Length and footprint of a full Euler right-angle bend

1. Premises and conventions

A waveguide bend is described by its centre line, a curve in the plane of the chip. Let s be the arc length along this curve, counted from the entrance, and let L be the length of the whole bend. Let θ(s) be the angle from the x axis to the direction of travel, measured in radians and counted positive counterclockwise. Since s is arc length, the tangent (dx/ds, dy/ds) is a unit vector at the angle θ:

   dx/ds = cos θ,   dy/ds = sin θ.   (1)

The curvature κ is the rate at which the direction turns,

   κ = dθ/ds,   (2)

and 1/κ is the local radius of curvature. A straight guide has κ = 0. A clothoid, also called an Euler spiral, is a curve whose curvature changes linearly with arc length. Once κ(s), the starting point and the starting direction are given, integration of (2) gives θ(s), and integration of (1) then gives the curve.

The full Euler right-angle bend is defined by four premises.

P1. The bend starts at the origin and heads along +x, so x = y = θ = 0 at s = 0.

P2. It turns left through a right angle, so θ(L) = π/2.

P3. It consists of two clothoids of equal length h = L/2, joined with a common tangent. The word "full" means that no circular arc lies between them.

P4. Its curvature is zero at the entrance and at the exit, and both clothoids reach the peak value 1/Rmin at their joint.

A right turn follows by the reflection y → −y, which preserves all lengths.

Two quantities measure the space that the bend takes. The effective radius Reff is the radius of the quarter circle that has the same entrance point, the same exit point and the same directions at both. The footprint is the smallest rectangle with sides parallel to the axes that contains the bend. The unknowns are L, Reff and the footprint, each in terms of Rmin.

2. The circular bend as a reference

Stop and predict. A bend obeys P1 and P2 but has the constant curvature 1/R. How long is it, and where does it end?

With κ = 1/R, equation (2) gives θ = s/R. The angle reaches π/2 at the length

   Lcirc = πR/2.   (3)

Inserting θ = s/R in (1) and integrating from the origin gives

   x = R sin θ,   y = R(1 − cos θ).   (4)

This is a circle with centre (0, R). At θ = π/2 it ends at (R, R), and its footprint is a square of side R.

Equation (4) supplies a criterion. A bend that obeys P1 and P2 has an effective radius if its two exit coordinates are equal and positive, and their common value is then Reff. We must show that the Euler bend meets this criterion.

3. The length of the Euler bend

By P3 and P4 the curvature rises linearly from 0 to 1/Rmin over the length h and falls linearly to 0 over the next length h. A linear function is fixed by its two end values, so

   κ(s) = s/(Rmin h)   for 0 ≤ s ≤ h,
   κ(s) = (L − s)/(Rmin h)   for h ≤ s ≤ L.   (5)

Stop and predict. Sketch κ against s for this bend and for a circular bend of radius Rmin. Which property must the two graphs share, and what does that imply for the two lengths?

By (2), the area under the graph of κ is the total turning angle, so both graphs must enclose the area π/2. The circle gives a rectangle of height 1/Rmin. The Euler bend gives a triangle of the same height, which needs twice the base to enclose the same area.

To carry out the step, integrate the first line of (5):

   ∫₀ʰ s/(Rmin h) ds = h²/(2 Rmin h) = h/(2 Rmin).

The substitution σ = L − s turns the integral of the second line into this same integral. The total turn is therefore h/Rmin, and P2 requires h/Rmin = π/2. Hence

   h = π Rmin/2,   L = π Rmin.   (6)

Comparison with (3) shows that the Euler bend is twice as long as the circular bend of radius Rmin. Each of its two clothoids is as long as that whole quarter circle.

With h known, the slope of the curvature in (5) is

   dκ/ds = ±2/(π Rmin²),   (7)

with the plus sign on the first half and the minus sign on the second. Where a circular bend meets a straight guide, κ jumps by 1/R. In the Euler bend κ is continuous at the entrance, at the joint and at the exit, and the jumps occur in its slope.

4. The direction along the bend

Stop and predict. After one quarter of its length, has the bend completed one quarter of its turn, more, or less?

Insert (6) in (5), so that κ = 2s/(π Rmin²) on the first half, and integrate from θ(0) = 0. On the second half, integrate backwards from θ(L) = π/2. The results are

   θ(s) = s²/(π Rmin²)   for 0 ≤ s ≤ h,
   θ(s) = π/2 − (L − s)²/(π Rmin²)   for h ≤ s ≤ L.   (8)

At s = h both lines give π/4, so the two clothoids join with a common tangent, as P3 demands.

At s = L/4 the first line gives θ = π/16, which is one eighth of the turn. The last quarter of the length contributes another eighth. The central half of the length therefore carries three quarters of the turn.

Replacing s by L − s in either line of (8) and comparing with the other line gives

   θ(L − s) = π/2 − θ(s)   for 0 ≤ s ≤ L.   (9)

In words, the angle still to be turned at a distance s before the exit equals the angle already turned at a distance s after the entrance.

5. The position along the first half

Stop and predict. Measure the arc length in units of h. Does Rmin still appear in the angle? What follows for the shapes of two Euler bends with different Rmin?

Put u = s/h, so that u runs from 0 to 1 on the first half. By (6) and (8),

   θ = h²u²/(π Rmin²) = φu²,   with φ = π/4.

The radius has dropped out. Integrating (1) from the origin, with v as the scaled integration variable, gives

   x = h ∫₀ᵘ cos(φv²) dv,   y = h ∫₀ᵘ sin(φv²) dv.   (10)

Both coordinates are h times a function of u, and h is proportional to Rmin. The first halves of any two such bends are therefore scaled copies of each other.

The midpoint of the bend, at u = 1, has the coordinates

   xm = hA,   ym = hB,   (11)

where A and B are the pure numbers

   A = ∫₀¹ cos(φu²) du,   B = ∫₀¹ sin(φu²) du.

6. The second half and the effective radius

Stop and predict. The first half advances by xm along x and by ym along y. Use (9) to decide how far the second half advances along each axis. Is the exit at (2xm, 2ym)?

Consider the last stretch of the bend, of length s, and label its points by their distance σ from the exit. By (9),

   cos θ(L − σ) = cos[π/2 − θ(σ)] = sin θ(σ),
   sin θ(L − σ) = sin[π/2 − θ(σ)] = cos θ(σ).

Integrating (1) over this stretch then gives

   x(L) − x(L − s) = ∫₀ˢ sin θ(σ) dσ = y(s),
   y(L) − y(L − s) = ∫₀ˢ cos θ(σ) dσ = x(s).   (12)

Now choose s = h, for which L − s is the midpoint. The second half advances by ym along x and by xm along y: the two displacements of the first half are exchanged. The exit is therefore at

   x(L) = y(L) = xm + ym.

The two coordinates are equal, and they are positive because the cosine and the sine in (10) are positive for angles between 0 and π/4. The criterion of section 2 is met. With (6) and (11),

   Reff = xm + ym = η Rmin,   η = (π/2)(A + B).   (13)

The factor η can be written with the Fresnel integrals, taken in the convention

   C(z) = ∫₀ᶻ cos(πt²/2) dt,   S(z) = ∫₀ᶻ sin(πt²/2) dt.

The substitution u = √2 t turns φu² into πt²/2 and the upper limit 1 into 1/√2. Thus A = √2 C(1/√2) and B = √2 S(1/√2), and

   η = (π/√2)[C(1/√2) + S(1/√2)].   (14)

Equation (12) also constructs the second half from the first:

   x(L − s) = Reff − y(s),   y(L − s) = Reff − x(s).   (15)

This map is the reflection in the line x + y = Reff, so the bend is mirror symmetric about that line. Since Reff is proportional to Rmin, the scaling found in section 5 extends to the whole bend.

7. The value of η

Stop and predict. The Euler bend is twice as long as the circular bend of radius Rmin. Will its effective radius be 2 Rmin, more, or less?

Expand the cosine and the sine in (10) in their power series. These converge uniformly for 0 ≤ v ≤ 1, so they may be integrated term by term. The cosine contains the powers v^(4n) and the sine the powers v^(4n+2), with n = 0, 1, 2, …, and integration gives

   x = h Σ (−1)ⁿ aₙ u^(4n+1),   y = h Σ (−1)ⁿ bₙ u^(4n+3),   (16)

with the coefficients

   aₙ = φ^(2n)/[(2n)! (4n + 1)],
   bₙ = φ^(2n+1)/[(2n + 1)! (4n + 3)].

At u = 1 these become

   A = Σ (−1)ⁿ aₙ = 1 − φ²/10 + …,
   B = Σ (−1)ⁿ bₙ = φ/3 − φ³/42 + ….

Because φ < 1, the numerators of aₙ and bₙ fall with n while the denominators grow, so both sequences decrease to zero. By the alternating series theorem, the error of each partial sum is smaller than its first omitted term. If we keep the first k terms of each series, the error in η is smaller than (π/2)(aₖ + bₖ). The partial sums are:

   k = 1:  A ≈ 1.000000,  B ≈ 0.261799,  η ≈ 1.982030,  error bound 0.12
   k = 2:  A ≈ 0.938315,  B ≈ 0.250264,  η ≈ 1.867016,  error bound 0.0031
   k = 3:  A ≈ 0.940077,  B ≈ 0.250491,  η ≈ 1.870139,  error bound 4.3 × 10⁻⁵
   k = 4:  A ≈ 0.940051,  B ≈ 0.250488,  η ≈ 1.870095,  error bound 3.6 × 10⁻⁷

The midpoint thus lies at xm = 1.4766 Rmin and ym = 0.3935 Rmin, and

   Reff = 1.8701 Rmin.   (17)

The effective radius is less than 2 Rmin, although the length has doubled.

8. A check from the chord

Stop and predict. The straight line from entrance to exit cannot be longer than the bend. What upper limit does this place on η?

The chord runs from (0, 0) to (Reff, Reff). It has the length √2 Reff and makes the angle π/4 with the x axis. An element ds of the bend advances along the chord by cos(θ − π/4) ds, so

   √2 Reff = ∫₀ᴸ cos(θ − π/4) ds.

By (9), θ − π/4 changes sign when s is replaced by L − s. The cosine is even, so the two halves contribute equally. On the first half θ − π/4 = −φ(1 − u²) and ds = h du. Using 2h = π Rmin and dividing by √2 Rmin gives

   η = (π/√2) ∫₀¹ cos[φ(1 − u²)] du.   (18)

The inequality cos z ≤ 1 gives the upper limit π/√2, which is the statement that the chord is shorter than L. The inequality cos z ≥ 1 − z²/2 gives a lower limit, for which we need

   ∫₀¹ (1 − u²)² du = 1 − 2/3 + 1/5 = 8/15.

Together they yield

   (π/√2)(1 − 4φ²/15) < η < π/√2.

The limits are 1.856 and 2.221, and the value in (17) lies between them.

9. The footprint, and two comparisons

Stop and predict. Can the centre line leave the square whose opposite corners are its entrance and its exit?

By (5) the curvature is nowhere negative, so θ rises from 0 to π/2 without turning back. Both cos θ and sin θ are then nonnegative, and by (1) neither x nor y decreases along the bend. Each runs from 0 to Reff. The footprint of the centre line is therefore a square of side Reff and area

   Reff² = η² Rmin² = 3.497 Rmin².   (19)

The centre lines of the incoming and outgoing straight guides, when extended, cross at the corner point (Reff, 0). The bend begins a distance Reff before this corner and ends a distance Reff after it.

Compare first at equal peak curvature, that is, with the circle of radius Rmin. The Euler bend has 2 times its length, 1.87 times the side of its footprint and 3.50 times the area.

Compare next at equal footprint, that is, with the circle of radius Reff. This is the circular corner that the Euler bend replaces without any change to the straight guides.

Stop and predict. Which of these two curves is longer, which is more sharply curved, and which passes closer to the corner point at its middle?

By (3), (6) and (13), the ratio of the Euler length to the circular length is

   π Rmin/(π Reff/2) = 2/η = 1.069.   (20)

The Euler bend is longer by 6.9 percent. Its peak curvature is 1/Rmin = η/Reff, which is η times the curvature of that circle. A square of prescribed side D therefore holds a circular bend of radius D, or a full Euler bend with Rmin = D/η = 0.535 D.

For the last part of the question, note that the circle has its centre at (0, Reff). By (13), the vector from this centre to the Euler midpoint is (xm, ym − Reff) = (xm, −xm). It has the length √2 xm and points along the mirror line towards the corner. The midpoint of the circular arc lies in the same direction at the distance Reff. The Euler midpoint is thus displaced towards the corner by

   δ = √2 xm − Reff = 0.218 Rmin.   (21)

Since δ is positive, the Euler bend passes closer to the corner at its middle.

The coordinate x runs from 0 to Reff = 1.87 Rmin in the plot, which shows the centre lines y(x) of the Euler bend and of the circle of radius Reff, both in units of Rmin. The two curves share their end points and their footprint, but the Euler bend stays close to the lines of the straight guides for longer and turns more sharply in the middle. It crosses the mirror line at xm = 1.48 Rmin, a distance δ = 0.218 Rmin nearer than the circle to the corner point at the lower right.

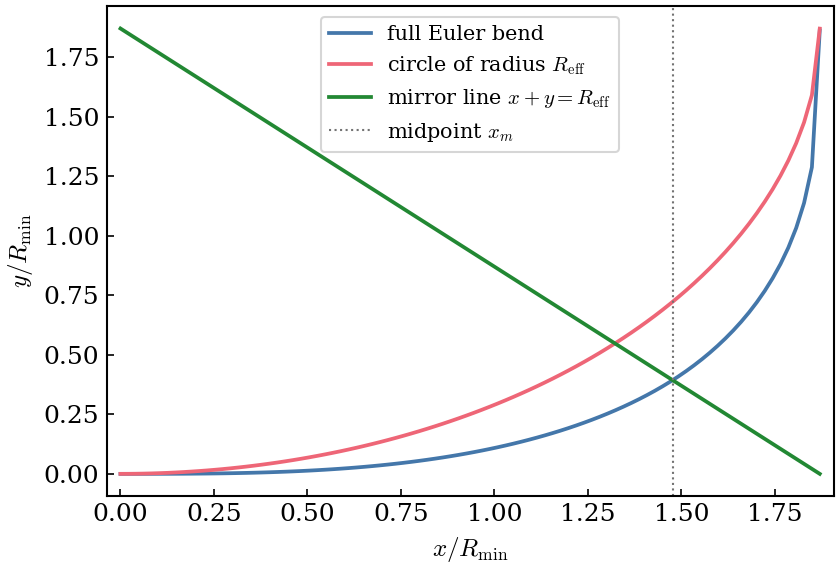

10. A guide of finite width

Add one more premise.

P5. The guide is a strip of constant width w, measured along the normal to the centre line and centred on it, with w/2 < Rmin.

Stop and predict. Does the width add w or w/2 to the side of the footprint?

The unit normal pointing to the inside of the turn is (−sin θ, cos θ). The line at a fixed signed distance q from the centre line, with −w/2 ≤ q ≤ w/2, has the coordinates

   X = x − q sin θ,   Y = y + q cos θ.

Differentiating with (1) and (2) gives

   dX/ds = (1 − qκ) cos θ,   dY/ds = (1 − qκ) sin θ.   (22)

Since κ ≤ 1/Rmin, P5 makes the factor 1 − qκ positive. Neither X nor Y decreases along the line, which runs from (0, q) to (Reff − q, Reff). Taking all values of q together, the strip spans X from 0 to Reff + w/2 and Y from −w/2 to Reff. Its footprint is a square of side

   Dw = η Rmin + w/2.   (23)

The width adds w/2 because along each axis the outer edge extends the range at one end of the bend, while the other end is bounded by the straight cut across the guide. The same argument gives the side R + w/2 for a circular bend.

By (22), an element of the offset line has the length (1 − qκ) ds. The integral of κ over the bend is π/2, so the line has the length L − qπ/2. The outer edge (q = −w/2) and the inner edge (q = w/2) therefore have the lengths

   Lout = π Rmin + πw/4,   Lin = π Rmin − πw/4.   (24)

The results L = π Rmin and Reff = η Rmin hold for every Rmin > 0 under P1 to P4, and (23) and (24) hold when P5 is added. These premises contain no refractive index, wavelength or other optical property, so the results apply to a guide of any material drawn in this shape.

11. Numerical illustration: a germanium-on-silicon bend

Take a germanium strip on silicon, drawn as a full Euler right-angle bend with Rmin = 200 µm. Give it an assumed width w = 4 µm, which satisfies P5. To attach a loss to the length, take a model in which the guided power falls by an assumed γ = 3 dB per cm of centre line, at the same rate on straight and curved parts, with no loss at the joints. The loss of a bend in dB is then γ times its length.

Stop and predict. Estimate the length of the bend and the side of its footprint from (6), (17) and (23) before reading on.

By (6), each clothoid is 314.2 µm long, and the whole bend has

   L = 628.3 µm.

The peak curvature is 5.00 mm⁻¹, and by (7) the curvature rises and falls at the rate 15.9 mm⁻². By (11) the midpoint lies at xm = 295.3 µm and ym = 78.7 µm. Their sum is

   Reff = 374.0 µm.

Equations (8), (15) and (16) give the centre line at each quarter of its length:

   s = 0:  θ = 0,  x = 0,  y = 0
   s = L/4:  θ = π/16,  x = 156.5 µm,  y = 10.3 µm
   s = L/2:  θ = π/4,  x = 295.3 µm,  y = 78.7 µm
   s = 3L/4:  θ = 7π/16,  x = 363.8 µm,  y = 217.5 µm
   s = L:  θ = π/2,  x = 374.0 µm,  y = 374.0 µm

By (24), the outer edge is 631.5 µm long and the inner edge 625.2 µm. By (23), the strip occupies a square of side 376.0 µm and area 0.141 mm². The model's loss for this bend is γL = 0.188 dB.

The circular bend of radius 200 µm has the same peak curvature. It is 314.2 µm long, and its strip occupies a square of side 202.0 µm and area 0.0408 mm². Its loss in the model is 0.0942 dB, half that of the Euler bend.

The circular bend of radius 374.0 µm has the same end points and footprint as the Euler bend. It is 587.5 µm long and loses 0.176 dB in the model. Replacing it by the Euler bend adds 40.8 µm of guide and 0.012 dB of model loss, moves the middle of the bend 43.6 µm towards the corner, removes the curvature jumps at both ends, and lowers the smallest radius of curvature from 374.0 µm to 200 µm.